Dear colleague,

The flux of BCl$_3$ onto your oxide caps its etch rate at a value fixed by counting atoms. I derive this cap first, and then solve a two-state surface model that obeys it and can come arbitrarily close to it.

\textbf{The general statement.} Take an oxide MO$_{z/2}$ of a metal of valence $z$, with $n_M$ metal atoms per unit volume, whose flat surface recedes at speed $R$. Fluxes are numbers per unit area and time. I make three premises. (i) BCl$_3$, incident with flux $J$, is the only source of B and Cl. (ii) The metal leaves only as MCl$_z$ and the oxygen only as BOCl, oligomers being counted by their monomer units; nothing is sputtered. (iii) The surface composition is steady. The reaction is
\begin{equation}
\mathrm{MO}_{z/2}+\frac{z}{2}\,\mathrm{BCl_3}\longrightarrow \mathrm{MCl}_z+\frac{z}{2}\,\mathrm{BOCl}.
\end{equation}
Oxygen leaves with flux $\Gamma=z n_M R/2$, and each oxygen atom takes one boron atom with it. If $u\ge 0$ is the flux of BCl$_3$ returning unreacted, the boron balance is $J=\Gamma+u$. The chlorine balance, $3J=z n_M R+\Gamma+3u$, reduces to the same equation. Hence
\begin{equation}\label{eq:bound}
R=\frac{2(J-u)}{z n_M}\le R_{\max}=\frac{2J}{z n_M}.
\end{equation}
Premise (ii) sets the coefficient. If a fraction $f$ of the oxygen left as B$_2$O$_3$ instead, each oxygen atom would take on average $(1-f)+2f/3=1-f/3$ boron atoms, and the cap would be $R_{\max}/(1-f/3)$, which reaches $3J/(z n_M)$ at $f=1$.

\textbf{The two-state model.} Let the surface carry $n_s$ independent sites per unit area, each either empty or holding one BCl$_3$ molecule, and let $\theta$ be the occupied fraction. A molecule sticks with probability $s$ on an empty site and is reflected from an occupied one. An adsorbed molecule desorbs intact with rate constant $k$, or reacts under ion impact. The ions, say Ar$^+$ with flux $J_i$, bring no B or Cl, and cause $Y$ reactions per ion on a fully covered surface.

Each reaction empties a site and releases one BOCl. The two remaining chlorine atoms pass to the metal, which I take to leave without delay as MCl$_z$, so that one event removes on average $2/z$ metal atoms. With $G=YJ_i$ and $D=n_s k$,
\begin{equation}\label{eq:rate}
n_s\frac{d\theta}{dt}=sJ(1-\theta)-(G+D)\theta,\qquad \Gamma=G\theta .
\end{equation}
For constant fluxes and initial coverage $\theta_0$, the solution is
\begin{equation}
\theta(t)=\theta_\infty+(\theta_0-\theta_\infty)e^{-t/\tau},\qquad
\theta_\infty=\frac{sJ}{sJ+G+D},\qquad
\tau=\frac{n_s}{sJ+G+D}.
\end{equation}
The steady etch rate $2G\theta_\infty/(z n_M)$ is therefore
\begin{equation}\label{eq:model}
R=\eta R_{\max},\qquad \eta=\frac{sG}{sJ+G+D},
\end{equation}
where $\eta$ is the fraction of incident molecules that react.

\textbf{Comparison with the bound.} Equation~\eqref{eq:rate} can be rearranged as
\begin{equation}\label{eq:balance}
J=\Gamma+u+n_s\frac{d\theta}{dt},\qquad
u=(1-s)(1-\theta)J+\theta J+D\theta .
\end{equation}
In the steady state this is the general boron balance, with $u$ now resolved into three non-negative parts: reflection from empty sites, reflection from occupied sites, and desorption. For $s=1$ the shortfall is $1-\eta=(J+D)/(J+D+G)$, which tends to zero as $G\to\infty$. No coefficient smaller than $2/z$ in \eqref{eq:bound} can thus follow from the three premises.

Equation~\eqref{eq:balance} also covers the start of an etch. Integrating it, with $u\ge0$ and $\theta_0-\theta(t)\le1$, shows that the depth etched in a time $t$ is at most $R_{\max}t+2n_s/(z n_M)$. The second term is the depth that one stored layer of BCl$_3$ can remove.

\textbf{Numbers for alumina.} For $z=3$ the reaction is $\mathrm{Al_2O_3}+3\,\mathrm{BCl_3}\to2\,\mathrm{AlCl_3}+3\,\mathrm{BOCl}$. I take the oxide to have the corundum structure, with 12 metal sites in a hexagonal cell of volume $\sqrt3\,a^2c/2$. The compiled lattice constants $a$ = 4.7589~\AA{} and $c$ = 12.991~\AA{} (Lallet 2009) give $n_M$ = 4.71 × 10²²~cm$^{-3}$.

For the kinetics I use assumed model parameters: $s$ = 0.5, $Y$ = 0.5, $k$ = 1~s$^{-1}$, $n_s$ = 1.0 × 10¹⁵~cm$^{-2}$ and $J_i$ = 1.0 × 10¹⁶~cm$^{-2}$\,s$^{-1}$. The stored layer is then worth 0.142~nm of oxide. In the table, $R_{\max}$ depends on $J$, $z$ and $n_M$ alone, while the last three columns belong to the model.

\begin{center}
\begin{tabular}{ccccc}
\hline
$J$ (cm$^{-2}$\,s$^{-1}$) & $R_{\max}$ (nm/s) & $\theta_\infty$ & $\eta$ & $R$ (nm/s) \\
\hline
1.0 × 10¹⁵ & 0.142 & 0.0769 & 0.385 & 0.0544 \\
1.0 × 10¹⁶ & 1.42 & 0.455 & 0.227 & 0.322 \\
1.0 × 10¹⁷ & 14.2 & 0.893 & 0.0446 & 0.632 \\
\hline
\end{tabular}
\end{center}

As $J\to0$, the model rate becomes the fixed fraction $\eta_0=sG/(G+D)$ of the cap, here 0.417. As $J\to\infty$, the sites fill and the rate saturates at the ion-limited value $R_{\mathrm{sat}}=2G/(z n_M)$, here 0.708~nm/s.

Equation~\eqref{eq:model} joins these two limits, as the plot of $R$ against $J$ for alumina shows: with the assumed parameters held fixed, the rate runs parallel to the cap on logarithmic axes and bends over toward $R_{\mathrm{sat}}$ near $J=(G+D)/s$ = 1.2 × 10¹⁶~cm$^{-2}$\,s$^{-1}$. With $s=1$, ten times the value of $G$ and the same $D$, the rate reaches a fraction 0.98 of the cap at low flux and saturates later, but it never crosses the cap.

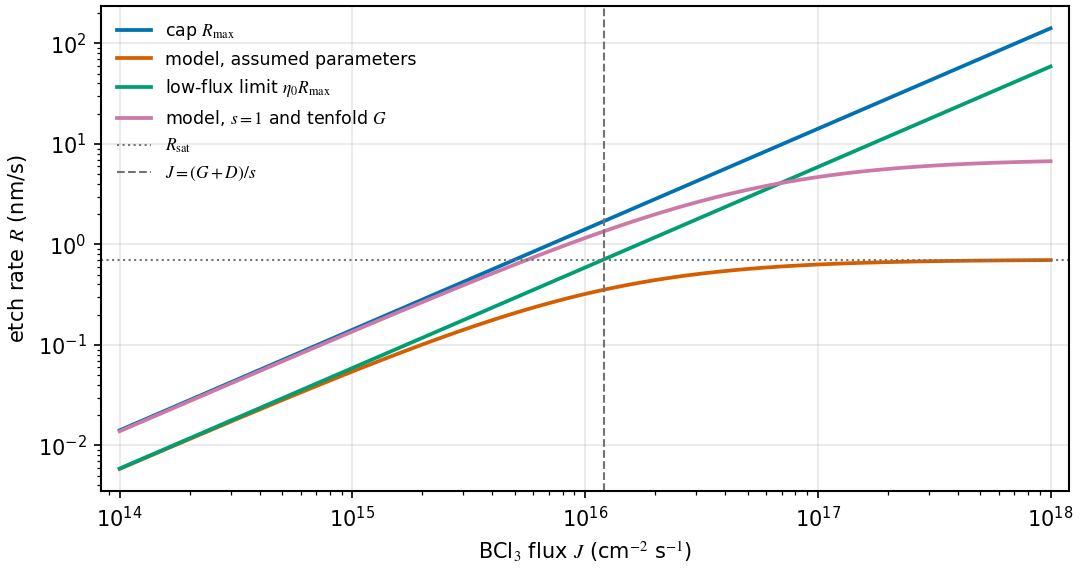

\textbf{What you can test.} In terms of these two limits, \eqref{eq:model} reads
\begin{equation}
\frac1R=\frac{1}{R_{\mathrm{sat}}}+\frac{z n_M}{2\eta_0}\,\frac1J .
\end{equation}
If you vary $J$ with $s$, $G$ and $D$ held fixed, the model predicts a straight line for $1/R$ against $1/J$, with a slope of at least $z n_M/2$ because $\eta_0\le1$. To etch this alumina at 0.5~nm/s, the model needs a flux of 2.89 × 10¹⁶~cm$^{-2}$\,s$^{-1}$, whereas \eqref{eq:bound} demands at least 3.53 × 10¹⁵~cm$^{-2}$\,s$^{-1}$ whatever the kinetics. If you sustain that rate with less than this minimum flux, premise (i) or (ii) is violated in your reactor.